Error bound for a truncated modal temperature map: limits and scaling

1. Result

A steady surface-temperature map is built from cosine modes of the heat flux, and the modes with high wavenumber are left out. Let every omitted mode have wavenumber s ≥ s_c > 0. Then

  E ≤ G(s_c) q_o.

E is the rms error of the surface temperature, q_o is the rms of the omitted flux, and G is the die transfer function, the ratio of temperature amplitude to flux amplitude in one mode. For s_c t ≫ 1, with t the die thickness, G(s_c) tends to 1/(k s_c). A bound that needs no knowledge of the cooling is

  E ≤ coth(s_c t) q_o/(k s_c).

2. Model and conventions

The die is a square plate of side L and thickness t with constant isotropic conductivity k. The depth z runs from 0 at the heated top to t at the bottom. The flux q(x,y) enters at the top and counts as positive into the die. The side faces are adiabatic. The bottom gives heat to a coolant through a uniform coefficient h > 0, and θ is the temperature above the coolant. There is no heat source inside the plate.

The modes are

  φ_mn = c_m c_n cos(mπx/L) cos(nπy/L), with c_0 = 1 and c_m = √2 for m ≥ 1,
  s_mn = (π/L) √(m² + n²).

Angle brackets denote the mean over the top face, and the rms of f is √⟨f²⟩. With this convention ⟨φ_mn²⟩ = 1, and different modes are orthogonal. The flux is assumed square integrable, with coefficients q_mn = ⟨q φ_mn⟩.

A square truncation keeps m and n from 0 to N − 1, which makes N² modes. Each omitted mode has at least one index equal to N or larger, so s_c = πN/L. The retained coefficients are taken to be free of error.

3. Transfer function

In one mode, θ varies with depth according to θ″ = s²θ. The boundary conditions are −kθ′(0) = q and −kθ′(t) = hθ(t). A solution that meets the bottom condition is proportional to

  k s cosh[s(t − z)] + h sinh[s(t − z)].

Dividing its top value by its top flux gives

  G(s) = (1/(k s)) · [k s + h tanh(st)] / [k s tanh(st) + h].

The same function can be written as a direct field plus a reflection from the bottom:

  G(s) = (1/(k s)) · (1 + r e^(−2st)) / (1 − r e^(−2st)), r = (k s − h)/(k s + h).

Since −1 < r < 1, and (1 + x)/(1 − x) grows with x for x < 1,

  tanh(st) < k s G(s) < coth(st).

The lower limit belongs to h → ∞ and the upper one to h → 0. At h = k s the reflection vanishes and G = 1/(k s) for any thickness. For h < k s, G is larger than 1/(k s), so the bare asymptote is then too small to serve as a bound. The coth form repairs this.

4. Why the bound holds

The proof needs G to fall as s grows. For functions v(z) with v(0) = 1, define

  J_s[v] = ∫₀ᵗ k (v′² + s²v²) dz + h v(t)².

Let u be the modal solution scaled to u(0) = 1. Integration by parts gives J_s[u] = −k u′(0) = 1/G(s). Any other trial function is v = u + w with w(0) = 0. The cross term in J_s[v] is 2w(t)[k u′(t) + h u(t)], which is zero by the bottom condition. Hence J_s[v] = J_s[u] + J_s[w] ≥ J_s[u], and 1/G(s) is the minimum of J_s.

Now take s₂ > s₁ with solutions u₂ and u₁. Then

  1/G(s₂) = J_s₂[u₂] > J_s₁[u₂] ≥ J_s₁[u₁] = 1/G(s₁).

So G decreases with s. The omitted temperature is the sum of G(s_mn) q_mn φ_mn over the omitted modes, and orthogonality gives

  E² = Σ G(s_mn)² q_mn² ≤ G(s_c)² Σ q_mn² = G(s_c)² q_o².

Equality holds if all omitted flux lies in modes with s = s_c. If the omitted modes nearest to s_c carry no flux, s_c may be replaced by the lowest omitted wavenumber that does carry flux.

The omitted flux needs no high modes for its evaluation. By Parseval's theorem,

  q_o² = ⟨q²⟩ − Σ q_mn² over the retained modes.

5. Dimensional analysis

G depends on s, t, k and h. These five quantities contain two independent dimensions, length and power per temperature. Three groups remain:

  g = kG/t, τ = st, β = ht/k.

The transfer function becomes

  g(τ, β) = (τ + β tanh τ) / [τ (τ tanh τ + β)].

The bound reads E/(q_o t/k) ≤ g(τ_c, β), with τ_c = s_c t. Die size and mode number enter through τ_c = πNt/L.

6. Regimes of the wavenumber

Long waves, τ → 0 at fixed β. Expanding tanh τ = τ − τ³/3 + … gives

  g = 1 + 1/β − τ² (1/3 + 1/β + 1/β²) + …

The leading term is G = t/k + 1/h, the resistance of the plate and the cooling in series for unit area.

Thin plate, τ² and β both small and of any ratio. Here heat spreads sideways in a layer of nearly uniform temperature across its depth:

  G = 1/(h + k t s²) · [1 + β + τ⁴/(3(β + τ²)) + …].

The prefactor is also a lower bound on G for all parameters, because the trial function v = 1 gives J_s = h + k t s². In the window β ≪ τ² ≪ 1 the leading term is 1/(k t s²).

Short waves, τ → ∞ at fixed β. The reflection form gives

  G = (1/(k s)) [1 + 2r e^(−2τ) + …].

The correction is exponentially small and changes sign at τ = β, where r = 0.

The crossovers are the points where neighbouring leading terms are equal:

• For β ≪ 1, the plateau t/k + 1/h meets 1/(k t s²) at τ = √(β/(1 + β)).
• For β ≪ 1, 1/(k t s²) meets 1/(k s) at τ = 1.
• For β ≫ 1 the middle window is absent, and the plateau meets 1/(k s) at τ = β/(1 + β).

A tolerance δ on the short-wave form can be turned into a wavenumber. From coth τ − 1 = 2/(e^(2τ) − 1), the relative difference between G and 1/(k s) stays below δ if

  τ ≥ ½ ln(1 + 2/δ).

This condition holds for any h > 0.

7. Regimes of cooling, conductivity and thickness

Cooling at fixed s, t and k:

• Weak, h ≪ k s tanh τ: k s G = coth τ − (h/(k s))/sinh²τ + …
• Strong, h ≫ k s: k s G = tanh τ + (k s/h)/cosh²τ + …
• The change from above 1/(k s) to below it lies at h = k s.

The whole effect of h on k s G lies between tanh τ and coth τ. Its range is coth τ − tanh τ = 2/sinh(2τ), so the cooling drops out of the bound exponentially as τ_c grows.

Conductivity at fixed s, t and h. The same expansions apply, now sorted by k:

• Large k: G = coth τ/(k s) − h/(k²s² sinh²τ) + …
• Small k: G = tanh τ/(k s) + 1/(h cosh²τ) + …
• The change of sign of the reflection lies at k = h/s.

Thickness at fixed s, k and h. For t → 0,

  G = 1/h + (t/k) [1 − (k s/h)²] + …

Thickness has two effects. It adds resistance in the path to the coolant, and it adds cross-section for sideways flow. The second effect wins for k s > h, and then a thicker die has a smaller G. For t → ∞, G tends to 1/(k s) with the reflection term as correction. For k s ≫ h the crossovers in thickness lie at t = h/(k s²), where spreading starts to matter, and at t = 1/s, where the thin-plate and short-wave forms are equal.

8. Scaling with mode number and die size

Put s_c = πN/L into the leading terms and hold q_o fixed:

• Thin-plate window: E ≤ about q_o L²/(π²N²kt). The bound falls as N⁻².
• Short waves: E ≤ about q_o L/(πNk). The bound falls as N⁻¹.
• The two forms are equal at N = L/(πt).

With N² retained modes, halving the bound takes twice as many modes in the thin-plate window and four times as many in the short-wave regime.

For a required error ε, the coth form asks for

  τ_c tanh τ_c ≥ A, with A = q_o t/(k ε).

Solving for equality gives the limits

• A ≪ 1: τ_c = √A (1 + A/6 + …),
• A ≫ 1: τ_c = A (1 + 2/(e^A)² + …).

The leading terms cross at A = 1.

9. Numbers for a multi-cell switch

The model represents a multi-cell SiC switch on a die of side 5 mm. Its other parameters are assumed: thickness 0.35 mm, conductivity 300 W/(m K), cooling coefficient 2 W/(cm² K), mean flux q₀ = 2 W/mm², and 10 parallel stripe cells of equal pitch p. The results below are those of this model.

The cooling group is β = 0.0233. The crossovers in mode number are

• plateau to thin plate: N = 0.687,
• thin plate to short waves: N = 4.55.

The first lies below 1, so no non-uniform mode sits on the plateau. The short-wave form is within 1 % of G from N = 13 upward.

The full transfer function G is compared with its three leading forms as the mode number N = sL/π varies, treated as continuous, with L = 5 mm, t = 0.35 mm, k = 300 W/(m K) and h = 2 W/(cm² K) held fixed. The crossovers are the intersections of neighbouring leading forms, at N = 0.687 and N = 4.55. The full curve changes gradually from the plateau to the steep thin-plate line and then to the shallower short-wave line.

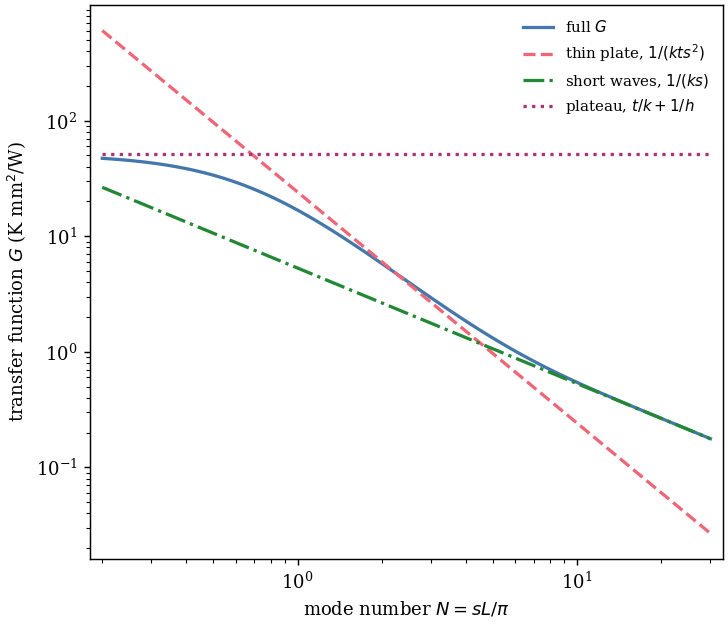

The bound factors follow, in K per W/mm² of omitted rms flux. The columns are N; τ_c; G(s_c); coth(τ_c)/(k s_c); 1/(k s_c).

N = 1; 0.220; 16.8; 24.5; 5.31
N = 2; 0.440; 5.81; 6.41; 2.65
N = 5; 1.10; 1.31; 1.33; 1.06
N = 10; 2.20; 0.543; 0.544; 0.531
N = 20; 4.40; 0.265; 0.265; 0.265

In the first row the bare asymptote is below G, and the coth form is above it. The thin-plate expression with its correction gives 16.8 K per W/mm² there.

For the mode s = π/L the thickness crossovers are 0.169 mm and 1.59 mm. The die thickness lies between them, in the spreading window. The same mode has k s = 18.8 W/(cm² K), which exceeds h. Since k s grows with s, this holds for each non-uniform mode, and G lies above 1/(k s) throughout.

10. The cell pattern as a test case

Let the central half of each stripe cell carry the flux 2q₀ and the rest carry none. The ripple about the mean is a square wave of amplitude q₀, with rms value q₀. Its harmonics have odd order j, wavenumber 2πj/p and mean square 8q₀²/(π²j²). On the die they are the modes m = 20 j, n = 0.

Cut below the first harmonic, N = 20. The whole ripple is omitted, so q_o = q₀. The bound is 0.531 K. The modal sum gives an rms error of 0.481 K. In the short-wave limit G is proportional to 1/j, and the ratio of error to bound is

  √(Σ 8/(π²j⁴)) = π/(2√3), with the sum over odd j.

Cut after the first harmonic. The next harmonic present has j = 3. The omitted flux falls to

  q_o = q₀ √(1 − 8/π²) = 0.870 W/mm².

With s_c set to the wavenumber of j = 3, the bound is 0.0770 K and the modal sum gives 0.0579 K.

Cut at high order. Let J be the lowest omitted odd order. For J → ∞ the sums over odd j ≥ J tend to Σ 1/j² → J⁻¹/2 and Σ 1/j⁴ → J⁻³/6. The omitted flux then falls as J^(−1/2), the factor G as J⁻¹, and the bound as J^(−3/2). The error has the same power, and its ratio to the bound tends to 1/√3. The bound therefore keeps the right scaling for this pattern.

Choice of N for an rms error of 0.2 K. With q_o set to the full ripple q₀, A = 11.7 and the coth form asks for N = 54. With q_o taken from Parseval's theorem after the first harmonic is retained, N = 24 suffices. The knowledge of q_o lowers the number of modes at the same guaranteed error.

Die size at fixed N = 20. The two scaling forms of section 8 cross at L = πNt = 22.0 mm. The die is smaller than this, so the bound scales as L/(πNk).

11. From rms error to hot spots

An rms bound does not limit the error at a point by the same factor. For a flux that depends on x alone, the Cauchy–Schwarz inequality gives

  |error(x)| ≤ q_o √(2 Σ G(πm/L)²), with the sum over m ≥ N.

Use G ≤ coth(s_c t)/(k s) and 1/m² < 1/(m − ½) − 1/(m + ½). The last sum telescopes, and

  |error(x)| ≤ coth(s_c t) · (L/(πk)) · √(2/(N − ½)) · q_o.

For s_c t ≫ 1 and N ≫ 1 this pointwise bound falls as N^(−1/2) at fixed q_o, while the rms bound falls as N⁻¹. For the omitted cell ripple at N = 20 it is 3.40 K. The modal sum at the centre of a heated stripe is 0.619 K.

For a flux that depends on both x and y, no finite pointwise bound follows from q_o alone. At a corner of the die, omitted coefficients proportional to G(s_mn)φ_mn turn the Cauchy–Schwarz inequality into an equality. For m, n ≥ 1 the squared factor there is 4G². At large s it approaches 4/(k²s²), and Σ 1/(m² + n²) diverges, since the terms with n ≤ m alone contribute at least ½ Σ 1/m. With enough modes the corner error can exceed any chosen value at fixed q_o. A hot-spot limit in two dimensions therefore needs more information about the flux than its omitted rms value.